PT-symmetric two-level system and the C operator

1. Model and conventions

Hamiltonians are divided by ħ, so their entries are angular frequencies. Vectors are columns, with |1⟩ = (1, 0) and |2⟩ = (0, 1); matrices are listed by rows. σx, σy, σz are the Pauli matrices, and *, ᵀ, † denote complex conjugate, transpose and adjoint.

Premises:
• Independent Li atoms have two hyperfine states |1⟩ and |2⟩.
• A resonant field couples them with constant Rabi frequency Ω > 0. In the rotating frame and rotating-wave approximation, H₀ = ε + (Ω/2)σx on this pair, with ε a real offset.
• State |2⟩ decays at rate Γ into an uncoupled state |0⟩. The loss is Markovian, with jump operator L = √Γ |0⟩⟨2|.

The Lindblad equation is

dρ/dt = −i[H₀, ρ] + LρL† − ½(L†Lρ + ρL†L).

The term LρL† lies outside the block of |1⟩ and |2⟩. An initially pure block therefore keeps the form φφ†, with

i dφ/dt = (H₀ − i(Γ/2)|2⟩⟨2|)φ.

The populations are p₁ = |φ₁|² and p₂ = |φ₂|². The surviving fraction S = p₁ + p₂ obeys dS/dt = −Γp₂.

Remove the mean damping by φ = exp(−Γt/4)ψ. Then i dψ/dt = Hψ, with

H = [[r exp(iθ), s], [s, r exp(−iθ)]] = ε + sσx + iγσz,   (1)

where ε = r cos θ, γ = r sin θ = Γ/4 and s = Ω/2.

2. PT symmetry and spectrum

Define P = σx, which swaps the states, and T as complex conjugation in this basis. Each reverses the term iγσz, so PH*P = H: H commutes with PT.

Since σx and σz anticommute, (H − ε)² = s² − γ². The traceless matrix H − ε thus gives

E± = r cos θ ± √(s² − r² sin²θ).   (2)

The eigenvalues are real and distinct for s > |γ|, that is Γ/2 < Ω. Sections 3 to 6 assume this. Put

sin a = γ/s = (Γ/2)/Ω,  cos a > 0,  ω = s cos a,

so that E± = ε ± ω. The eigenvectors are

u₊ = (exp(ia/2), exp(−ia/2))/√(2 cos a),
u₋ = i(exp(−ia/2), −exp(ia/2))/√(2 cos a).

Their phases are chosen so that PTu± = u±. They have u±†u± = 1/cos a and u₊†u₋ = tan a. After ordinary normalisation their overlap is sin a, which is nonzero when there is loss.

3. The C operator

The PT product of two vectors is (PTχ)ᵀψ = χ†Pψ. For the eigenvectors,

u₊†Pu₊ = 1,  u₋†Pu₋ = −1,  u₊†Pu₋ = 0.

They are orthogonal in this product, but it is indefinite. Define C as the operator that returns these signs, Cu± = ±u±:

C = u₊u₊ᵀ + u₋u₋ᵀ = [[i sin a, 1], [1, −i sin a]]/cos a.   (3)

Comparison with (1) gives

H = ε + ωC.   (4)

Hence C commutes with H. From (3), C² = 1, Cᵀ = C and PC*P = C. Without loss, a = 0 and C = P.

The CPT product is (CPTχ)ᵀψ = χ†ηψ, where

η = PC = (1 + σy sin a)/cos a.   (5)

Positivity: η is Hermitian, with eigenvalues (1 ± sin a)/cos a. Both are positive for cos a > 0.

Conservation: by (4), ηH = εη + ωP, which is Hermitian. So H†η = ηH, and

d(ψ†ηψ)/dt = iψ†(H†η − ηH)ψ = 0.

Hermitian equivalent: write η = exp(qσy) with tanh q = sin a, and let W = exp(qσy/2). As P anticommutes with σy, WPW = P. With C = PW² this gives

WHW⁻¹ = ε + ωσx.

The vector Wψ performs lossless Rabi oscillations at angular frequency 2ω. Its ordinary squared length is the CPT norm ψ†ηψ.

4. Evolution in closed form

From (4) and C² = 1,

exp(−iHt) = exp(−iεt)(cos ωt − iC sin ωt).

Start in |1⟩ and drop the overall phase:

ψ₁ = cos(ωt − a)/cos a,  ψ₂ = −i sin(ωt)/cos a.   (6)

The ordinary norm N = ψ†ψ and the coherence Y = ψ†σyψ are

N = [1 + sin a sin(2ωt − a)]/cos²a,
Y = −[sin a + sin(2ωt − a)]/cos²a.

N oscillates between 1/(1 + sin a) and 1/(1 − sin a), with period π/ω. The oscillations cancel in the CPT norm:

ψ†ηψ = (N + Y sin a)/cos a = 1/cos a.   (7)

5. Meaning for the atoms

Restoring the damping gives p₁ = exp(−Γt/2)|ψ₁|², likewise p₂, and S = exp(−Γt/2)N. A value N > 1 means that S lies above the mean decay exp(−Γt/2); S itself does not increase.

An ideal instantaneous pulse R = exp(−iπσx/4) has R†σzR = σy. So y = φ†σyφ equals the population difference p₁ − p₂ just after such a pulse. Equation (7) becomes

S + (γ/s)y = exp(−Γt/2),   (8)

where γ/s = sin a. Conservation of the CPT norm says that this combination of measurable populations decays as a single exponential.

6. Numbers

Take the assumed model parameters Ω = 5 ms⁻¹ (an angular frequency) and Γ = 6 ms⁻¹. The results belong to this model.

• s = 2.50 ms⁻¹, γ = 1.50 ms⁻¹, ω = 2 ms⁻¹.
• sin a = 0.600 and cos a = 0.800.
• C = [[0.750 i, 1.25], [1.25, −0.750 i]].
• η has eigenvalues 2 and 0.500.
• N ranges from 0.625 to 2.50, with period 1.57 ms.

ωt | t (ms) | S | N | Y | ψ†ηψ
0 | 0 | 1 | 1 | 0 | 1.2500
π/4 | 0.393 | 0.7119 | 2.3125 | -2.1875 | 1.2500
π/2 | 0.785 | 0.2014 | 2.1250 | -1.8750 | 1.2500
3π/4 | 1.178 | 0.0237 | 0.8125 | 0.3125 | 1.2500
π | 1.571 | 0.0090 | 1 | 0 | 1.2500

S falls, N oscillates, and the CPT norm stays constant.

The ordinary norm N is compared with the CPT norm ψ†ηψ as a function of time, for a start in |1⟩ with Ω = 5 ms⁻¹ and Γ = 6 ms⁻¹. While N swings between 0.625 and 2.50 with period 1.57 ms, the CPT norm stays at 1/cos a = 1.25. The surviving fraction S = exp(−Γt/2)N never increases, but it lies above the mean decay exp(−Γt/2) wherever N > 1.

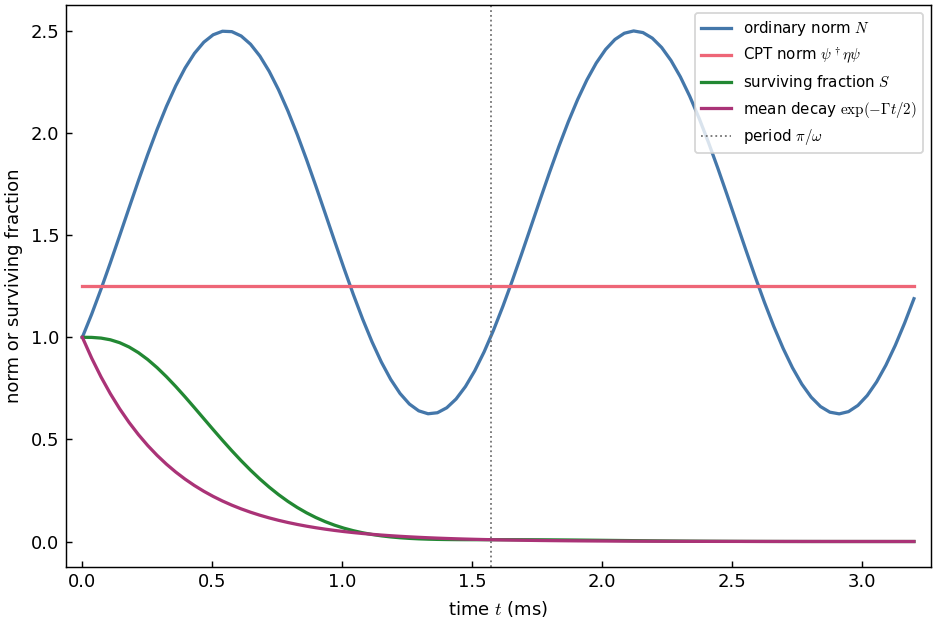

7. Threshold and beyond

The threshold is γ = s, here Γ = 10 ms⁻¹. As it is approached, a → π/2, the overlap of the normalised eigenvectors tends to 1, and C diverges.

At threshold H − ε is nonzero and its square vanishes. H then has a single eigenvector direction: this is an exceptional point. The exponential series terminates, and (6) is replaced by

ψ = (1 + st, −ist).

For γ > s the eigenvalues are ε ± iκ, with κ = √(γ² − s²). PT still commutes with H, but it exchanges the two eigenvector directions. One eigensolution grows as exp(κt).

A conserved positive-definite form would keep every solution bounded. Both cases have an unbounded solution, so no such form exists for γ ≥ s.

8. Comparison with the general statement

Let H be a constant finite matrix with Hᵀ = H and PH*P = H, where P is real and symmetric and P² = 1. Let its eigenvalues Eₙ be real and distinct. Then there is a C with C² = 1, commuting with H, for which the CPT product is positive and conserved.

Proof.
(i) PTuₙ is an eigenvector with eigenvalue Eₙ* = Eₙ, hence a multiple of uₙ. As (PT)² = 1, the multiple is a phase, and uₙ can be chosen with PTuₙ = uₙ. Then uₙ†P = uₙᵀ.
(ii) Symmetry of H gives uₘᵀuₙ = 0 for m ≠ n.
(iii) uₙᵀuₙ = uₙ†Puₙ is real. It is nonzero, since otherwise uₙᵀ would annihilate a whole basis. Scale it to νₙ = ±1.
(iv) C = Σ uₙuₙᵀ obeys Cuₙ = νₙuₙ. So C² = 1, C commutes with H, and uₘ†PCuₙ = δₘₙ.
(v) For ψ = Σ cₙuₙ the CPT norm is Σ |cₙ|². It is positive for ψ ≠ 0, and it is conserved because each cₙ evolves by the phase exp(−iEₙt).

A one-level PT-symmetric H is a real number, so two levels are the smallest non-Hermitian case. The model realises each step, with ν± = ±1 and C given by (3). Section 7 shows that PT symmetry does not suffice for a positive conserved norm, even together with a real spectrum: at threshold the eigenvalue is real, but the basis of eigenvectors is missing.